# Radius distribution under continuous nucleation

**Lecturer:** Take a deposit that grows by atomic layer deposition on a flat, uniform, unbounded substrate, and adopt four premises.

1. The cycle number $n$ is a continuous variable, and the substrate is bare at $n=0$.
2. Nuclei appear independently, at random places on the bare surface, at a constant rate $J$ per unit bare area and per cycle. They start with zero radius. We call them the original nuclei.
3. Each is the centre of a hemisphere whose radius increases by a constant $g$ per cycle. The centres stay fixed, and no material moves between particles.
4. The deposit is the union of these hemispheres. Where two meet, their free surfaces go on advancing without a change of shape.

**Student:** Once two hemispheres have met, what do you mean by a radius?

**Lecturer:** The radius of the hemisphere about the original centre, whether or not a neighbour overlaps it. A nucleus born at cycle $\tau$ has $r=g(n-\tau)$. We define $f(r,n)\,dr$ as the mean number of original nuclei, per unit area of the whole substrate, with radii between $r$ and $r+dr$. An island is a connected piece of deposit, so it can contain several original nuclei.

## Problem 1. The bare fraction

*Find the fraction $u(n)$ of the substrate that is still bare after $n$ cycles.*

**Solution.**

**Student:** That looks circular. The births depend on the bare area, and the bare area depends on the births.

**Lecturer:** Then scatter nucleation attempts over the whole plane, covered or not, as a Poisson process of rate $J$ per unit area and cycle. An attempt on bare surface becomes an original nucleus, which reproduces premise 2. An attempt on covered surface is called a phantom. Give it a growing hemisphere too.

**Student:** Now you have added material that does not exist.

**Lecturer:** Let a phantom be born at cycle $s$, at a distance $b$ from an original nucleus that was born at $\tau$ and covers it. Then $b<g(s-\tau)$. At any later $n$, each point of the phantom's hemisphere lies within a distance

$$b+g(n-s)<g(n-\tau)$$

of the original centre. The phantom stays inside the real hemisphere, because both advance at the same rate. The union is unchanged.

**Student:** So a point is bare if no attempt of either kind has reached it, and the attempts are independent.

**Lecturer:** Yes. An attempt at cycle $s$ has reached the point if it lies within a distance $g(n-s)$. The mean number of such attempts is

$$\int_0^n J\pi g^2(n-s)^2\,ds=\frac{\pi Jg^2n^3}{3}.$$

A Poisson variable is zero with probability $e^{-\text{mean}}$, and on a uniform substrate the probability that a point is bare equals the bare fraction:

$$u(n)=\exp\left(-\frac{\pi Jg^2n^3}{3}\right)=e^{-x^3}.\tag{1}$$

Here and below we use a characteristic cycle number $n_c$, a length $\ell$, the largest radius $R$ and a reduced time $x$:

$$n_c=\left(\frac{3}{\pi Jg^2}\right)^{1/3},\quad \ell=gn_c=\left(\frac{3g}{\pi J}\right)^{1/3},\quad R=gn,\quad x=\frac{n}{n_c}=\frac{R}{\ell}.\tag{2}$$

**Student:** Cycles come in whole numbers. What does premise 1 do to that exponent?

**Lecturer:** Put all the attempts of a cycle at its start, and the radii are $g,2g,\dots,ng$. Put them at its end, and the radii are $0,g,\dots,(n-1)g$. The integral becomes $\pi Jg^2$ times a sum of squares, $n(n\pm1)(2n\pm1)/6$, with the upper signs for the first choice. The exponent in (1) is therefore multiplied by

$$1\pm\frac{3}{2n}+\frac{1}{2n^2},\tag{3}$$

which tends to 1 for $n\gg1$.

## Problem 2. The radii of the original nuclei

*Find $f(r,n)$ and the total number $N(n)$ of original nuclei per unit area.*

**Solution.**

**Student:** A birth interval $d\tau$ maps onto a radius interval of width $g\,d\tau$, so I get $J/g$. Then I multiply by $u(n)$ to allow for the covered surface.

**Lecturer:** Your $u$ has the wrong argument. A nucleus needs bare surface at its birth, and later growth does not remove it from the count. The number born per unit area in $d\tau$ is $Ju(\tau)\,d\tau$. Insert $\tau=n-r/g$ and $|d\tau|=dr/g$:

$$\boxed{f(r,n)=\frac{J}{g}\exp\left[-\frac{\pi Jg^2}{3}\left(n-\frac{r}{g}\right)^3\right],\quad 0<r<gn,}\tag{4}$$

and $f=0$ for larger radii.

**Student:** I want a check that does not use the birth time.

**Lecturer:** Follow the nuclei along the radius axis. All move with speed $g$, so their flux is $gf$. None is created or destroyed at $r>0$, and they enter at $r=0$ at the rate $Ju(n)$. Hence

$$\frac{\partial f}{\partial n}+g\frac{\partial f}{\partial r}=0,\qquad gf(0,n)=Ju(n).$$

Equation (4) is a function of the single combination $n-r/g$, so it satisfies the first condition. Setting $r=0$ gives the second.

**Student:** But your function rises with $r$ and then drops abruptly to zero. Shouldn't the largest particles be the rarest?

**Lecturer:** The largest were born first, when the whole surface was available, and none can be older than the process. With $y=r/R$, equation (4) reads

$$f=\frac{J}{g}\,e^{-x^3(1-y)^3},\qquad 0<y<1.\tag{5}$$

The upper end stays at the height $J/g$, while the lower end has sunk to $(J/g)\,u(n)$.

For the total, integrate over the variable $q=(R-r)/\ell$, which is the birth cycle divided by $n_c$:

$$N(n)=Jn_c\int_0^x e^{-q^3}dq=\frac{Jn_c}{3}\,\gamma\left(\tfrac13,x^3\right).\tag{6}$$

The last step substitutes $t=q^3$ in the lower incomplete gamma function, $\gamma(\nu,X)=\int_0^X t^{\nu-1}e^{-t}dt$. It tends to $\Gamma(\nu)$ for large $X$, so the count saturates at

$$N_\infty=\Gamma\left(\tfrac43\right)Jn_c=\Gamma\left(\tfrac43\right)\left(\frac{3}{\pi}\right)^{1/3}\left(\frac{J}{g}\right)^{2/3}.\tag{7}$$

The numerical coefficient of $(J/g)^{2/3}$ is 0.879.

**Student:** Twice the nucleation rate ought to give twice as many nuclei.

**Lecturer:** It gives $2^{2/3}$ times as many, because it also divides $n_c$, the time available for nucleation, by $2^{1/3}$.

## Problem 3. Early times and the volume distribution

*Show that $f$ is flat at early times, and find the density $p(v)$ of the hemisphere volumes $v$.*

**Solution.**

**Student:** "Early" needs a criterion.

**Lecturer:** Equation (5) gives $u\le gf/J\le1$. The relative departure of $f$ from $J/g$ is thus at most the covered fraction $1-u$, which is at most $x^3$. Early means $x^3\ll1$. In that limit $f=J/g$ on $0<r<R$, the count is $N=Jn$, the mean radius is $R/2$, and the standard deviation of the radius is $R/\sqrt{12}$.

**Student:** If all radii are equally likely, then so are all volumes.

**Lecturer:** Equal steps in radius are unequal steps in volume. With $v=2\pi r^3/3$ we have $dv=2\pi r^2dr$. Both densities count the same nuclei, so $p\,dv=f\,dr$ and $p=f/(2\pi r^2)$. Put $f=J/g$ and $r=(3v/2\pi)^{1/3}$:

$$\boxed{p(v)=\frac{J}{g}\,(18\pi)^{-1/3}\,v^{-2/3},\quad 0<v<v_m=\frac{2\pi R^3}{3}.}\tag{8}$$

**Student:** That diverges at $v=0$. You seem to have infinitely many small particles.

**Lecturer:** The integral converges. The number per unit area with volumes below $v$ is

$$\int_0^v p(v')\,dv'=Jn\left(\frac{v}{v_m}\right)^{1/3},$$

which equals $Jn$ at $v=v_m$. The median volume is therefore $v_m/8$. The volume per unit area that these nuclei hold is

$$\int_0^v v'p(v')\,dv'=\frac{Jnv_m}{4}\left(\frac{v}{v_m}\right)^{4/3}.$$

So the mean volume is $v_m/4$, and the smaller half of the nuclei holds $1/16$ of the material. The volume of all the hemispheres per unit area is the early mean thickness,

$$h_0=\frac{Jnv_m}{4}=\frac{\pi Jg^3n^4}{6}.\tag{9}$$

**Student:** How quickly does the exponent move away from $-2/3$?

**Lecturer:** Keep the exponential of (5) in $p=f/(2\pi r^2)$. Since $y\propto v^{1/3}$, we have $dy/d\ln v=y/3$, and

$$\frac{d\ln p}{d\ln v}=-\frac23+x^3y(1-y)^2.\tag{10}$$

The factor $y(1-y)^2$ peaks at $y=1/3$ with the value $4/27$. The local exponent thus stays within $4x^3/27$ of $-2/3$ over the whole distribution.

## Problem 4. From nuclei to islands

*Find the density $f_{\rm iso}(r,n)$ of original nuclei that have met no other original nucleus. Use it to decide when (8) describes islands.*

**Solution.**

**Student:** Equation (8) gives every nucleus a whole hemisphere. Two that overlap form one island, so I don't accept it as a law for islands yet.

**Lecturer:** Then we count the isolated ones. Two hemispheres meet when their base discs do. Take an attempt born at $\tau$, with present radius $r$. Another attempt, born at $s$ at a distance $b$, meets it if $b<r+g(n-s)$. In a Poisson process, fixing one attempt leaves the statistics of the others unchanged, so the mean number of attempts in this region is

$$\int_0^n J\pi\,[r+g(n-s)]^2\,ds=\frac{(R+r)^3-r^3}{\ell^3}.$$

**Student:** And the probability of isolation is the exponential of minus that.

**Lecturer:** That would reject a nucleus because of its own phantoms. Attempts with $s>\tau$ and $b<g(s-\tau)$ land on its own disc and add nothing. Their mean number is

$$\int_\tau^n J\pi g^2(s-\tau)^2\,ds=\frac{r^3}{\ell^3},$$

and we remove their part of the region.

**Student:** Why keep the other phantoms? They add nothing either.

**Lecturer:** Each of them lies inside the hemisphere of some other original nucleus. If the phantom meets our hemisphere, that nucleus meets it too. Any attempt in the remaining region therefore means that ours is either a phantom or has a neighbour. Conversely, if the remaining region is empty, nothing covered our attempt at its birth and no other original nucleus has reached it since.

Attempts have the density $J/g$ per unit radius. Multiply it by the probability that the remaining region is empty:

$$f_{\rm iso}=\frac{J}{g}\exp\left\{-x^3\left[(1+y)^3-2y^3\right]\right\}.\tag{11}$$

Now divide by (5) and use $(1+y)^3-2y^3-(1-y)^3=6y$. An original nucleus of radius $r$ is isolated with probability

$$\frac{f_{\rm iso}}{f}=e^{-6x^3y}=\exp\left(-2\pi Jgn^2r\right).\tag{12}$$

**Student:** The bracket in (11) rises from 1 to 6 as $y$ goes from 0 to 1. So $f_{\rm iso}$ falls with radius, whereas $f$ rises.

**Lecturer:** Yes, because by (12) the large nuclei are the most likely to have a neighbour. The steps that led to (10) give the isolated hemispheres the local volume exponent

$$-\frac23-x^3y\,(1+2y-y^2),\tag{13}$$

which runs from $-2/3$ at $y=0$ to $-2/3-2x^3$ at $y=1$. By (12), the share of original nuclei that have a neighbour is at most $1-e^{-6x^3}$, which is at most $6x^3$. For $6x^3\ll1$ the islands are thus single hemispheres, apart from that small share, and their volumes follow the $v^{-2/3}$ law.

**Student:** And later? Can you still count the islands?

**Lecturer:** We can bound their number per unit area, $N_{\rm isl}$. Let $N_{\rm iso}$ be the integral of (11) over $r$. Each isolated nucleus is an island, and every other island contains at least two original nuclei. Hence

$$N_{\rm iso}\le N_{\rm isl}\le\frac{N+N_{\rm iso}}{2}.\tag{14}$$

## Problem 5. Closure and late times

*Find the cycle number and the mean thickness at which the film closes. Find the mean and the width of the radius distribution at late times.*

**Solution.**

**Student:** By (1), the bare fraction is positive at every finite $n$. The film does not close at all.

**Lecturer:** So we define closure as the moment when $u$ has fallen to a chosen value $\varepsilon$. Equation (1) gives

$$n_\varepsilon=n_c\left(\ln\frac1\varepsilon\right)^{1/3}.\tag{15}$$

**Student:** For the thickness I would integrate $vf$ over $r$.

**Lecturer:** That counts the overlaps more than once. Repeat Problem 1 for a point at a height $z$ above the substrate. An attempt whose hemisphere has a radius $\rho>z$ contains the point if its centre lies in a disc of area $\pi(\rho^2-z^2)$. The mean number of such attempts is

$$\frac{\pi J}{g}\int_z^R(\rho^2-z^2)\,d\rho=\frac{(R-z)^2(R+2z)}{\ell^3}.$$

The point is filled unless this number of attempts is zero. Integrate the filling probability over the height, with $w=z/R$. The deposit volume per unit area, or mean thickness, is

$$h=R\int_0^1\left\{1-\exp\left[-x^3(1-w)^2(1+2w)\right]\right\}dw.\tag{16}$$

**Student:** You never used $f$ there. Does it agree with Problem 3?

**Lecturer:** Expand to first order in $x^3$. The integral of $(1-w)^2(1+2w)$ from 0 to 1 is $1/2$, so $h\to Rx^3/2=\pi Jg^3n^4/6$, which is (9).

At closure, $x$ is fixed by $\varepsilon$. The closure thickness $h_\varepsilon$ is then $\ell$ times a function of $\varepsilon$, so it scales as $(g/J)^{1/3}$.

**Student:** At early times the width of the radius distribution grew in proportion to $n$. Why should it stop?

**Lecturer:** Two given nuclei keep a fixed difference in radius, so the width changes through new births alone, and those die out with $u$. For $x\to\infty$, equation (6) gives the variable $q$ the normalised density $e^{-q^3}/\Gamma(4/3)$. Its moments follow from

$$\int_0^\infty q^k e^{-q^3}dq=\frac13\,\Gamma\left(\frac{k+1}{3}\right).$$

Since $r=R-\ell q$, the mean and the standard deviation approach

$$\langle r\rangle=R-\ell\,\frac{\Gamma(2/3)}{\Gamma(1/3)},\qquad \sigma=\ell\left[\frac{1}{\Gamma(1/3)}-\frac{\Gamma(2/3)^2}{\Gamma(1/3)^2}\right]^{1/2}.\tag{17}$$

The mean lags behind the largest radius by 0.505 $\ell$, and the width is 0.343 $\ell$. The distribution then moves by $g$ per cycle with a fixed shape.

## Problem 6. Pd particles on planar Al₂O₃

*Model the deposition of Pd on planar Al₂O₃ by premises 1 to 4, with an assumed nucleation rate of 1.0 × 10¹⁰ cm⁻² per cycle and an assumed radial growth of 0.04 nm per cycle. Find the scales of the process and describe the deposit after 40, 150 and 300 cycles. At the first of these stages, find what a count misses if it ignores radii below 0.5 nm. Finally, find the closure point for $\varepsilon$ = 0.01.*

**Solution.**

**Student:** With both parameters assumed, the answers will not be properties of palladium.

**Lecturer:** They belong to the model: Pd hemispheres that obey our four premises with this $J$ and this $g$. Equation (2) gives $n_c$ = 181 cycles and $\ell$ = 7.26 nm. The upper end of the radius distribution stands at $J/g$ = 2.50 × 10¹¹ cm⁻² nm⁻¹, and (7) gives $N_\infty$ = 1.62 × 10¹² cm⁻².

To express this per surface cell, take the substrate to be the basal plane of corundum, with the compiled lattice constant $a$ = 4.7589 Å (Lallet 2009). A cell has the area $\sqrt3a^2/2$ = 0.196 nm². The assumed rate then means 2.0 × 10⁻⁵ births per bare cell and cycle, and in the end there is one original nucleus for every 315 cells.

Equations (1), (6), (11) and (16) give the three stages:

| $n$ | $R$ (nm) | covered fraction $1-u$ | $N$ (cm⁻²) | $N_{\rm iso}/N$ | $h$ (nm) |
|---|---|---|---|---|---|
| 40 | 1.60 | 0.0107 | 3.99 × 10¹¹ | 0.968 | 0.00854 |
| 150 | 6 | 0.432 | 1.32 × 10¹² | 0.247 | 1.39 |
| 300 | 12 | 0.989 | 1.62 × 10¹² | 0.00133 | 8.63 |

By (3), whole cycles would change the exponent of the bare fraction by at most 3.8 % in the first row, and by less in the others.

**Student:** Is the first row early enough for the power law?

**Lecturer:** There $6x^3$ = 0.0643, and more than nine tenths of the nuclei are isolated. The density $f$ is flat to within 1.1 %. By (13), the volume exponent of the isolated particles lies between $-2/3$ and −0.688. The largest volume is $v_m$ = 8.58 nm³, and the flat law gives a mean of 2.14 nm³ and a median of 1.07 nm³.

**Student:** With so many small volumes, the threshold must lose much of the deposit.

**Lecturer:** Call the threshold radius $r_d$. By the two integrals that follow (8), the count misses a share $r_d/R$ of the particles and a share $(r_d/R)^4$ of their volume. That is 31.2 % of the particles, but 0.95 % of the Pd. A rate inferred by dividing that count by $n$ would be too low by the first of these shares.

**Student:** In the second row, (10) still keeps the exponent within 0.084 of $-2/3$. Can't I go on using the power law?

**Lecturer:** That bound concerns the hemispheres assigned to the original nuclei. Fewer than half of those nuclei are now isolated, so $p$ no longer counts islands. By (14), the island density lies between 3.26 × 10¹¹ and 8.22 × 10¹¹ cm⁻², below the 1.32 × 10¹² cm⁻² of original nuclei.

In the third row, $N$ has reached 99.9 % of its final value. The late-time formulas (17) give a mean radius of 8.33 nm and a width of 2.49 nm. The early formula (9) would give a thickness of 27.1 nm, more than the height of the tallest hemisphere, so the thickness has to come from (16).

Compare the density $f$ of all original nuclei, from (5), with the density $f_{\rm iso}$ of the isolated ones, from (11), plotted against $y=r/R$ for the three stages with our assumed $J$ and $g$. After 40 cycles the two are nearly flat and lie close together, whereas after 150 cycles they part from a common value at $y=0$, with $f$ rising to $J/g$ and $f_{\rm iso}$ falling. After 300 cycles the upper end of $f$ still stands at $J/g$, but its lower end has sunk to 1.1 % of that height, and hardly any nucleus is isolated.

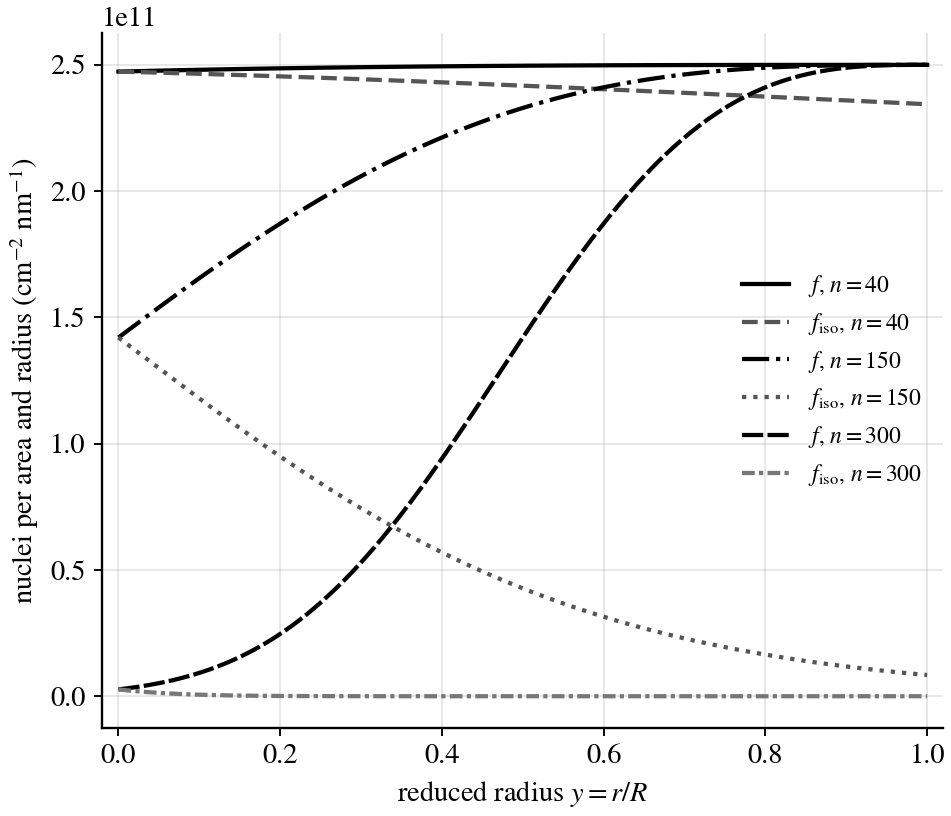

**Student:** That leaves closure. Suppose I want the film to close at half the thickness, with the same growth per cycle.

**Lecturer:** With our parameters, (15) gives $n_\varepsilon$ = 302 cycles, and (16) gives $h_\varepsilon$ = 8.72 nm. At fixed $g$ both scale as $J^{-1/3}$, so you need eight times the nucleation rate, 8.0 × 10¹⁰ cm⁻² per cycle. The model Pd film then closes after 151 cycles at a mean thickness of 4.36 nm. Its final density of original nuclei is four times as large, 6.48 × 10¹² cm⁻², and the final width of their radius distribution is halved, to 1.25 nm.